\section*{First supply droop of an inductively fed memory stack}

\subsection*{Problem}

A stack of memory dies draws its current from a regulator through the wiring of a package. We model the feed as an ideal source of constant voltage $V_0$ in series with an inductance $L$ and a resistance $R$, each of which counts the supply and return paths together. The feed ends on the die node. Between this node and ground sit the load, which is an ideal current source, and a capacitance $C$, which stands for the whole stack and has no series resistance of its own. The elements are lumped, and $L$, $R$ and $C$ are constant. For $t<0$ the load draws no current and the circuit is at rest. At $t=0$ the load current jumps to $I$ and stays there.

The load step is $I=0.5$ A, the feed inductance is $L=100$ pH and the die capacitance is $C=10$ nF. We assume a feed resistance $R=10\,\mathrm{m\Omega}$, a source voltage $V_0=1.1$ V and a largest allowed droop $v_{\max}=40$ mV. All results below belong to this model circuit.

\begin{enumerate}
\item[(a)] Find the droop of the die voltage as a function of time.
\item[(b)] Find the time and height of the first peak, and show that it is the largest droop.
\item[(c)] Expand the peak to first order in $R$, and obtain the same result from an energy balance.
\item[(d)] Evaluate the peak, and compare the first-order formula with the closed form.
\item[(e)] Find the capacitance, or else the inductance, that brings the peak down to $v_{\max}$.
\item[(f)] With the original components, find the largest droop if the load switches on in two equal steps half a ringing period apart.
\end{enumerate}

\subsection*{Solution (a): the droop waveform}

Let $V(t)$ be the voltage of the die node and $i(t)$ the feed current, counted positive from the source to the die. We define the droop as $v=V_0-V$, so that positive $v$ means a die voltage below the source voltage. Kirchhoff's voltage law for the feed and his current law at the die node give, for $t>0$,
\begin{equation}
L\frac{di}{dt}+Ri=v, \qquad C\frac{dv}{dt}=I-i .
\label{eq:kirchhoff}
\end{equation}
The second equation says that the capacitor supplies the part of the load current that the feed does not yet deliver. With finite voltages and currents, the inductor current and the capacitor voltage are continuous at the step. Hence $i(0)=0$ and $v(0)=0$, and the droop starts with the slope $I/C$.

Substituting $i=I-C\,dv/dt$ into the first equation eliminates the feed current:
\begin{equation}
LC\frac{d^2v}{dt^2}+RC\frac{dv}{dt}+v=RI .
\label{eq:ode}
\end{equation}
We introduce the characteristic impedance, the undamped angular frequency and the damping ratio,
\begin{equation}
Z_0=\sqrt{\frac{L}{C}}, \qquad \omega_0=\frac{1}{\sqrt{LC}}, \qquad \zeta=\frac{R}{2Z_0} .
\label{eq:scales}
\end{equation}
Since $1\,\mathrm{H}=1\,\mathrm{V\,s/A}$ and $1\,\mathrm{F}=1\,\mathrm{A\,s/V}$, the ratio $L/C$ has the unit $\Omega^2$ and the product $LC$ has the unit $\mathrm{s}^2$. Thus $Z_0$ is in ohms, $\omega_0$ is in inverse seconds and $\zeta$ is a pure number. With the scaled time $\tau=\omega_0t$ and the scaled droop $u=v/(IZ_0)$, Eq.~\eqref{eq:ode} becomes
\begin{equation}
u''+2\zeta u'+u=2\zeta, \qquad u(0)=0, \qquad u'(0)=1 ,
\label{eq:scaled}
\end{equation}
where a prime denotes $d/d\tau$. The initial slope is 1 because $\omega_0Z_0=1/C$.

We take the circuit to be underdamped, $0\le\zeta<1$, and write $s=\sqrt{1-\zeta^2}$. The constant $2\zeta$ is a particular solution of Eq.~\eqref{eq:scaled}, and the homogeneous equation has the characteristic roots $-\zeta\pm\sqrt{\zeta^2-1}$. The general solution is therefore $2\zeta+e^{-\zeta\tau}(a\cos s\tau+b\sin s\tau)$. The condition $u(0)=0$ gives $a=-2\zeta$. The condition $u'(0)=1$ reads $-\zeta a+sb=1$ and gives $b=(1-2\zeta^2)/s$. The waveform is
\begin{equation}
u(\tau)=2\zeta+e^{-\zeta\tau}\left[\frac{1-2\zeta^2}{s}\sin s\tau-2\zeta\cos s\tau\right].
\label{eq:wave}
\end{equation}
Multiplied by $IZ_0$, the first term is the static drop $RI$. The second term is a ringing of period $2\pi/(s\omega_0)$ whose envelope decays as $e^{-Rt/2L}$. For $R=0$ the waveform reduces to $v=IZ_0\sin\omega_0t$, and the feed current is $i=I(1-\cos\omega_0t)$.

\subsection*{Solution (b): the first peak}

Define the angle $\varphi=\arcsin\zeta$, so that $\cos\varphi=s$ and $0\le\varphi<\pi/2$. Differentiating Eq.~\eqref{eq:wave} once and then again gives
\begin{equation}
u'=\frac{e^{-\zeta\tau}}{s}\cos(s\tau-\varphi), \qquad u''=-\frac{e^{-\zeta\tau}}{s}\sin s\tau .
\label{eq:derivs}
\end{equation}
The slope vanishes at the positive times
\begin{equation}
\tau_n=\frac{(n-\tfrac12)\pi+\varphi}{s}, \qquad n=1,2,3,\dots
\label{eq:times}
\end{equation}
By Eq.~\eqref{eq:kirchhoff} these are the instants at which the feed current equals the load current. At these times $\sin s\tau_n=(-1)^{n-1}s$, so that $u''(\tau_n)=(-1)^ne^{-\zeta\tau_n}$. Where $u'=0$, Eq.~\eqref{eq:scaled} gives $u=2\zeta-u''$, and the extreme values are
\begin{equation}
u(\tau_n)=2\zeta+(-1)^{n-1}e^{-\zeta\tau_n} .
\label{eq:extrema}
\end{equation}
Odd $n$ gives the maxima of the droop and even $n$ gives its minima. For $\zeta>0$ the exponential decreases with $n$, so the first maximum is the largest droop. For $\zeta=0$ all maxima are equal. Restoring the units, we obtain the time $t_p$ and the height $v_p$ of the first peak in closed form:
\begin{equation}
t_p=\sqrt{LC}\;\tau_1, \qquad v_p=RI+IZ_0\,e^{-\zeta\tau_1}, \qquad \tau_1=\frac{\pi/2+\arcsin\zeta}{\sqrt{1-\zeta^2}} .
\label{eq:peak}
\end{equation}

\subsection*{Solution (c): small resistance}

We now add the premise $\zeta\ll1$, that is, $R\ll2Z_0$. From $\arcsin\zeta=\zeta+O(\zeta^3)$ and $1/s=1+O(\zeta^2)$ we have $\tau_1=\pi/2+\zeta+O(\zeta^2)$. The exponential in Eq.~\eqref{eq:peak} then expands as
\begin{equation}
e^{-\zeta\tau_1}=1-\frac{\pi}{2}\zeta+\left(\frac{\pi^2}{8}-1\right)\zeta^2+O(\zeta^3) .
\label{eq:expansion}
\end{equation}
Inserting $\zeta=R/(2Z_0)$ and keeping the terms up to first order in $R$ gives the droop formula
\begin{equation}
\boxed{\,v_p\simeq v_p^{(1)}=I\left[\sqrt{\frac{L}{C}}+\left(1-\frac{\pi}{4}\right)R\right]}
\label{eq:first}
\end{equation}
and the peak time $t_p\simeq(\pi/2)\sqrt{LC}+RC/2$. The leading term omitted from Eq.~\eqref{eq:first} follows from the $\zeta^2$ term of Eq.~\eqref{eq:expansion}:
\begin{equation}
\delta v=\frac{\pi^2-8}{32}\,\frac{IR^2}{Z_0} .
\label{eq:second}
\end{equation}

For the energy balance, measure the current and the droop from their static values by setting $j=i-I$ and $w=v-RI$. Equation~\eqref{eq:kirchhoff} becomes $L\,dj/dt=w-Rj$ and $C\,dw/dt=-j$. Multiplying the first of these by $j$ and the second by $w$ and adding them gives
\begin{equation}
\frac{d}{dt}\left(\frac12Lj^2+\frac12Cw^2\right)=-Rj^2 .
\label{eq:energy}
\end{equation}
The bracket is the energy of the ringing. At $t=0$ we have $j=-I$ and $w=-RI$, while at the first peak $j=0$ and $w=v_p-RI$. Integration between these two instants yields
\begin{equation}
\frac12C(v_p-RI)^2=\frac12LI^2+\frac12CR^2I^2-R\int_0^{t_p}j^2\,dt .
\label{eq:balance}
\end{equation}
The second term on the right is of second order in $R$. The integral already carries a factor $R$, so to first order we may evaluate it with the undamped current $j=-I\cos\omega_0t$ and the undamped peak time $\pi/(2\omega_0)$. Its value is then $\pi I^2/(4\omega_0)$. Dividing Eq.~\eqref{eq:balance} by $C/2$ and taking the square root gives, to first order,
\begin{equation}
v_p-RI\simeq IZ_0\sqrt{1-\frac{\pi R}{2Z_0}}\simeq IZ_0-\frac{\pi}{4}RI ,
\label{eq:root}
\end{equation}
which is Eq.~\eqref{eq:first} again. The resistance thus enters the peak in two ways. It raises the level about which the droop rings by $RI$, and the loss during the first quarter period lowers the swing above that level by $\pi RI/4$. The net coefficient is $1-\pi/4=0.215$.

\subsection*{Solution (d): numbers}

The scales of Eq.~\eqref{eq:scales} are
\begin{align}
Z_0&=\sqrt{\frac{100\,\mathrm{pH}}{10\,\mathrm{nF}}}=100\,\mathrm{m\Omega}, \\
\sqrt{LC}&=\sqrt{100\,\mathrm{pH}\times10\,\mathrm{nF}}=1\,\mathrm{ns}, \\
\zeta&=\frac{10\,\mathrm{m\Omega}}{2\times100\,\mathrm{m\Omega}}=0.050 .
\end{align}
The circuit is underdamped. It rings at the frequency $s\omega_0/(2\pi)=159$ MHz, and the envelope has the decay time $2L/R=20$ ns. With $1\,\mathrm{A}\times1\,\mathrm{m\Omega}=1\,\mathrm{mV}$, Eq.~\eqref{eq:first} gives
\begin{equation}
\begin{split}
v_p^{(1)}&=0.5\,\mathrm{A}\times\left(100\,\mathrm{m\Omega}+0.215\times10\,\mathrm{m\Omega}\right) \\
&=50.00\,\mathrm{mV}+1.07\,\mathrm{mV}=51.07\,\mathrm{mV} .
\end{split}
\end{equation}
The first droop is 4.6\,\% of the source voltage.

The closed form, Eq.~\eqref{eq:peak}, gives $v_p=51.10$ mV at $t_p=1.623$ ns, against the first-order time of 1.621 ns. The closed-form peak exceeds the first-order peak by 0.030 mV, of which the second-order term of Eq.~\eqref{eq:second} accounts for 0.029 mV. Adding the whole static drop $RI=5.00$ mV to the undamped amplitude would give 55.00 mV, which is too high by 3.90 mV because it leaves out the damping.

The die voltage falls to $V_0-v_p=1.049$ V at the first peak. Equation~\eqref{eq:extrema} with $n=2$ gives the following extremum, $v=-34.4$ mV at $t=4.77$ ns. This droop is negative, so the die voltage rebounds above the source voltage, to 1.134 V. It finally settles at $V_0-RI=1.095$ V.

The table repeats the comparison for three further assumed resistances at the same $I$, $L$ and $C$. Its last column is the shortfall $(v_p-v_p^{(1)})/v_p$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$R$ ($\mathrm{m\Omega}$) & $\zeta$ & $v_p^{(1)}$ (mV) & $v_p$ (mV) & shortfall (\%) \\
\hline
10 & 0.05 & 51.07 & 51.10 & 0.059 \\
20 & 0.10 & 52.15 & 52.27 & 0.24 \\
50 & 0.25 & 55.37 & 56.22 & 1.5 \\
100 & 0.50 & 60.73 & 64.92 & 6.5 \\
\hline
\end{tabular}
\end{center}

In each row the first-order formula lies below the closed form, and the shortfall grows from row to row with the damping ratio.

\subsection*{Solution (e): meeting the droop limit}

The peak exceeds $v_{\max}=40$ mV. Removing the resistance would not meet the limit, since the undamped peak $IZ_0=50.0$ mV exceeds it too. We therefore keep $R$ and lower $Z_0$. Setting $v_p^{(1)}=v_{\max}$ in Eq.~\eqref{eq:first} gives the required impedance
\begin{equation}
Z_*=\frac{v_{\max}}{I}-\left(1-\frac{\pi}{4}\right)R
=80.00\,\mathrm{m\Omega}-2.15\,\mathrm{m\Omega}
=77.85\,\mathrm{m\Omega} .
\label{eq:target}
\end{equation}
The damping ratio at this impedance is 0.064. We can reach $Z_*$ by raising the capacitance at fixed $L$, or by lowering the inductance at fixed $C$:
\begin{align}
C_*&=\frac{L}{Z_*^2}=\frac{100\,\mathrm{pH}}{(77.85\,\mathrm{m\Omega})^2}=16.50\,\mathrm{nF}, \\
L_*&=CZ_*^2=10\,\mathrm{nF}\times(77.85\,\mathrm{m\Omega})^2=60.6\,\mathrm{pH} .
\end{align}
Because the impedance is the square root of $L/C$, lowering it by a factor of 1.28 takes a factor of 1.65 in either component.

The closed form turns these estimates into bounds. The exponent $\zeta\tau_1$ in Eq.~\eqref{eq:peak} increases with $\zeta$, because both of its factors do. At fixed $R$, a larger $Z_0$ means a smaller $\zeta$, so $v_p$ increases with $Z_0$ throughout the underdamped range. The equation $v_p=v_{\max}$ thus has at most one root in that range, and solving it numerically gives $Z_0=77.78\,\mathrm{m\Omega}$. The limit requires a capacitance of at least 16.53 nF with the original inductance, or an inductance of at most 60.5 pH with the original capacitance.

\subsection*{Solution (f): two half steps}

Let the load rise by $I/2$ at $t=0$ and by another $I/2$ at $t=T$, where $T=\pi/(s\omega_0)=3.15$ ns is half the ringing period. The circuit is linear, so the total droop $v_{\mathrm{tot}}$ is the sum of two shifted copies of the single-step droop $v(t)$, each with half the height.

For $t<T$ the second step has not yet occurred, and $v_{\mathrm{tot}}=v(t)/2$. Since $\varphi<\pi/2$, we have $t_p<T$, so the peak $v_p/2$ falls within this interval. For the later times we use a property of Eq.~\eqref{eq:wave}: advancing the time by $T$ reverses the signs of the sine and the cosine and multiplies the envelope by $q=e^{-\pi\zeta/s}=0.854$. The ringing part therefore obeys $w(t)=-q\,w(t-T)$, and for $t\ge T$
\begin{equation}
v_{\mathrm{tot}}(t)=RI+\frac{w(t)+w(t-T)}{2}=RI+\frac{1-q}{2}\,w(t-T) .
\label{eq:split}
\end{equation}
By part (b) the largest value of $w$ is $v_p-RI$. The largest droop after the second step is consequently
\begin{equation}
RI+\frac{1-q}{2}(v_p-RI)=5.00\,\mathrm{mV}+0.0728\times46.10\,\mathrm{mV}=8.35\,\mathrm{mV} .
\end{equation}
This is less than the peak before the second step. The largest droop with two half steps is therefore $v_p/2=25.6$ mV, which meets the limit of 40 mV with the original $L$ and $C$.

How much of the ringing does splitting the step remove? The plot shows the droop against time for one full step and for two half steps $T=3.15$ ns apart, both with $I=0.5$ A, $L=100$ pH, $C=10$ nF and $R=10\,\mathrm{m\Omega}$. The full step crosses the limit $v_{\max}$ at its first peak and rings for many periods, whereas the split load peaks at 25.6 mV and, once the second step has cancelled most of the ringing, leaves only a small ripple about the static drop $RI=5.00$ mV.

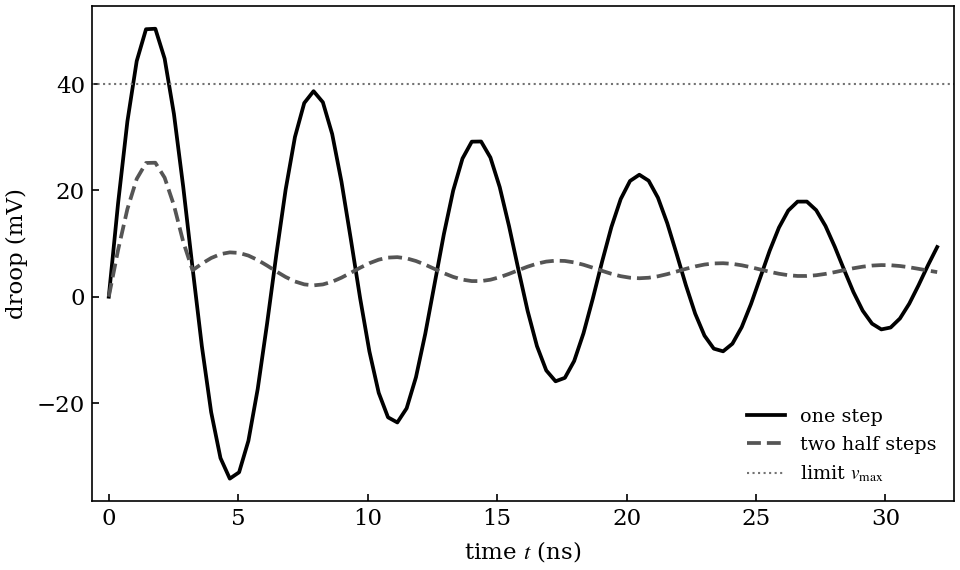

